# Margin comments on the thermal runaway stress in slide debonding

**Conventions.** An adhesive layer of full thickness $h$ fills the gap $-h/2\le y\le h/2$ between two parallel walls, both held at the same temperature. One wall slides in its own plane. $\Delta T$ is the local temperature minus the wall temperature, and the viscosity is $\eta=\eta_0e^{-b\Delta T}$ with $b>0$, so $\eta_0$ is the viscosity at the wall temperature. The adhesive is Newtonian with constant thermal conductivity $k$. Velocity and temperature vary across the gap alone, no pressure gradient acts along it, and inertia is omitted.

## Comment 1. On "the problem has one parameter"

**Problem.** Reduce the steady heat balance under a shear stress $\tau$ to an equation with a single dimensionless parameter.

**Solution.** Without inertia and pressure gradient, the force balance along the wall is $d\tau/dy=0$. The stress is therefore the same at every $y$, while the shear rate $\tau/\eta$ is not. The heat released per volume and time is stress times shear rate:

$$\tau\,\frac{\tau}{\eta}=\frac{\tau^2}{\eta_0}e^{b\Delta T}.$$

At fixed stress, a hotter layer releases more heat. The steady balance is

$$k\,\frac{d^2\Delta T}{dy^2}+\frac{\tau^2}{\eta_0}e^{b\Delta T}=0 .$$

Set $u=b\Delta T$ and $s=2y/h$. Since $d^2/dy^2=(4/h^2)\,d^2/ds^2$,

$$u''+\frac{\Lambda}{4}e^{u}=0,\qquad u(\pm1)=0,\qquad \Lambda=\frac{b\tau^2h^2}{k\eta_0}.$$

The factor $1/4$ appears because $\Lambda$ contains the full gap, whereas $s$ is scaled by half of it.

## Comment 2. On "the solution is"

**Problem.** Find all steady profiles for $\Lambda>0$, and show that none has been missed.

**Solution.** The equation gives $u''<0$, so $u$ is strictly concave and has a single maximum $u_m$, at some $s_0$ between the walls. The equation is unchanged by reflection about $s_0$, and a solution is fixed by its value and slope at one point. Hence $u$ is symmetric about $s_0$. It falls strictly on both sides, so equal wall values require $s_0=0$.

It remains to solve the equation with $u(0)=u_m$ and $u'(0)=0$. Try

$$u=u_m-2\ln\cosh(as),\qquad u''=-\frac{2a^2}{\cosh^2(as)} .$$

The source term is $(\Lambda/4)e^{u_m}/\cosh^2(as)$, so the equation holds if $8a^2=\Lambda e^{u_m}$. The starting conditions hold too, and by uniqueness this is the solution. The wall condition gives $u_m=2\ln\cosh a$. Every steady state thus belongs to the family

$$u=2\ln\frac{\cosh a}{\cosh(as)},\qquad \Lambda=\frac{8a^2}{\cosh^2a},\qquad a>0 .$$

## Comment 3. On "no steady state exists above"

**Problem.** Find the largest stress that a steady state can carry.

**Solution.** Differentiate $\Lambda(a)$:

$$\frac{d\Lambda}{da}=\frac{16a}{\cosh^2a}\,(1-a\tanh a).$$

The product $a\tanh a$ rises strictly from 0 without bound, so the bracket changes sign once, from plus to minus, at

$$a_c\tanh a_c=1,$$

which gives $a_c=$ 1.1997. There $1/\cosh^2a_c=1-\tanh^2a_c=1-1/a_c^2$, and the maximum is

$$\Lambda_c=8(a_c^2-1),$$

with the value 3.514. Because $\Lambda$ tends to 0 at both ends of the range of $a$, there are two steady states for $0<\Lambda<\Lambda_c$, one at $\Lambda_c$ and none above. Solving the definition of $\Lambda$ for the stress gives

$$\boxed{\;\tau_c=\frac1h\sqrt{\frac{\Lambda_c\,k\,\eta_0}{b}}\;},\qquad \Lambda_c=8(a_c^2-1).$$

If $h$ denoted half the gap, the coefficient under the root would be $\Lambda_c/4$, that is 0.878.

The midplane temperature rise at the threshold is $2\ln(\cosh a_c)/b$, or 1.19 divided by $b$. It contains neither $k$ nor $\eta_0$ nor $h$.

## Comment 4. On "the stress is imposed"

**Problem.** Find the sliding speed $V$ of each steady state. Does a limit also exist when the speed is imposed instead of the stress?

**Solution.** Integrate the shear rate across the gap:

$$V=\frac{\tau h}{2\eta_0}\int_{-1}^{1}\frac{\cosh^2a}{\cosh^2(as)}\,ds=\frac{\tau h}{\eta_0}\,\frac{\sinh a\cosh a}{a}.$$

From Comment 2, $\tau h=\sqrt{8k\eta_0/b}\;a/\cosh a$. Therefore

$$V=\sqrt{\frac{8k}{b\eta_0}}\,\sinh a .$$

This rises strictly from 0 without bound, so each imposed speed has one steady state. The limit belongs to imposed stress. Under imposed speed, $\tau_c$ is the maximum of the stress curve, reached at

$$V_c=\sqrt{\frac{8k}{b\eta_0}}\,\sinh a_c .$$

Beyond $V_c$ the steady stress falls as the speed rises. The gap $h$ has dropped out of $V_c$.

## Comment 5. On "hence the temperature runs away"

**Problem.** The absence of a steady state does not by itself prove unbounded heating. Let the layer start at the wall temperature under a constant stress, with heat capacity per volume $C$. Find a condition that guarantees runaway in a finite time, and bound that time.

**Solution.** With the scaled time $\theta=4kt/(Ch^2)$, the heat equation is

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial s^2}+\frac{\Lambda}{4}e^u .$$

Take the weight $w=\frac{\pi}{4}\cos\frac{\pi s}{2}$. It is positive between the walls, vanishes on them and has integral 1. Define the weighted mean $A=\int_{-1}^{1}uw\,ds$. Two integrations by parts turn the conduction term into $-(\pi^2/4)A$, since $u$ and $w$ vanish at the walls. Jensen's inequality for the convex exponential gives $\int e^uw\,ds\ge e^A$. Hence

$$\frac{dA}{d\theta}\ge\frac{\Lambda}{4}e^A-\frac{\pi^2}{4}A .$$

For $A>0$ the ratio $e^A/A$ has the minimum $e$, at $A=1$. The right side is thus positive for all $A\ge0$ if $\Lambda>\pi^2/e$, which is 3.631. Then $A$ grows from 0 and exceeds every bound within the scaled time $\int_0^\infty dA/[(\Lambda/4)e^A-(\pi^2/4)A]$. The substitution $x=e^{-A}$ gives, in ordinary time,

$$t_*\le\frac{Ch^2}{k}\int_0^1\frac{dx}{\Lambda+\pi^2x\ln x}.$$

The integral is finite because $x\ln x\ge-1/e$. For $\Lambda_c<\Lambda\le\pi^2/e$ this estimate leaves the time course open, while Comment 3 still excludes a steady state.

## Comment 6. On "a filler that conducts heat helps"

**Problem.** A bonded coupon is slid apart under a constant shear stress of 1 MPa. The adhesive is 50 µm thick. Compare an unfilled model adhesive with a filled one of higher thermal conductivity. The filled adhesive is treated as a homogeneous Newtonian fluid, and the overlap of the coupon is taken as constant during the heating. All material parameters are assumed:

| Assumed parameter | Unfilled | Filled |
|---|---:|---:|
| $k$ in W/(m K) | 0.2 | 1.0 |
| $\eta_0$ in Pa s | 100 | 800 |
| $b$ in 1/K | 0.05 | 0.05 |

For the unfilled adhesive, also assume $C=$ 2 J/(cm³ K).

**Solution.** The formulas of Comments 1, 3 and 4 give:

| Result of the model | Unfilled | Filled |
|---|---:|---:|
| $\Lambda$ at the imposed stress | 6.25 | 0.156 |
| $\tau_c$ in MPa | 0.750 | 4.74 |
| $V_c$ in m/s | 0.854 | 0.675 |

*Unfilled.* The imposed stress exceeds $\tau_c$, so there is no steady state. Its $\Lambda$ also exceeds $\pi^2/e$, so Comment 5 guarantees runaway, within at most 7.10 ms.

*Filled.* The imposed stress lies below $\tau_c$, and two steady states exist. The colder one has $a=$ 0.141, a midplane rise of 0.397 K and a sliding speed of 0.0633 m/s. A layer that starts at the wall temperature begins below this colder profile. By the comparison principle for the heat equation of Comment 5, it can never rise above it.

The sliding speed $V$ is varied in the plot, which shows the steady stress of both adhesives for the gap of 50 µm and the tabulated material parameters. The unfilled curve turns over below the imposed stress of 1 MPa and never meets it. The filled curve crosses it twice, at the colder steady state on the rising side and at the hotter one on the falling side.

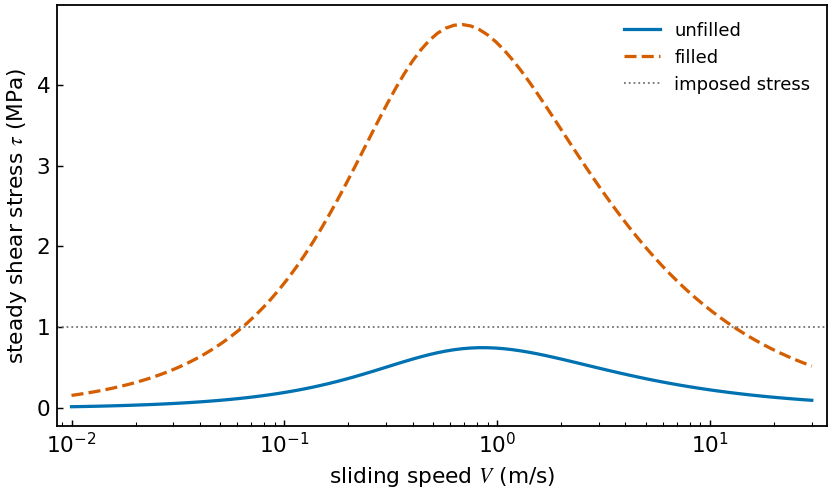

*What the conductivity contributes.* Let the filler multiply $k$ by $K$ and $\eta_0$ by $M$, with $b$ and $h$ unchanged. Then

$$\frac{\tau_{c,\text{filled}}}{\tau_{c,\text{unfilled}}}=\sqrt{KM},\qquad \frac{V_{c,\text{filled}}}{V_{c,\text{unfilled}}}=\sqrt{K/M}.$$

The stress threshold rises here by a factor of 6.32, of which the conductivity supplies 2.24 and the viscosity the rest. The conductivity alone would lift the threshold to 1.68 MPa, which already exceeds the imposed stress.

The speed at maximum stress changes by a factor of 0.791. It falls because $M>K$ in this model. The filler therefore raises the stress the layer can carry steadily, yet lowers the speed at which its stress curve turns over.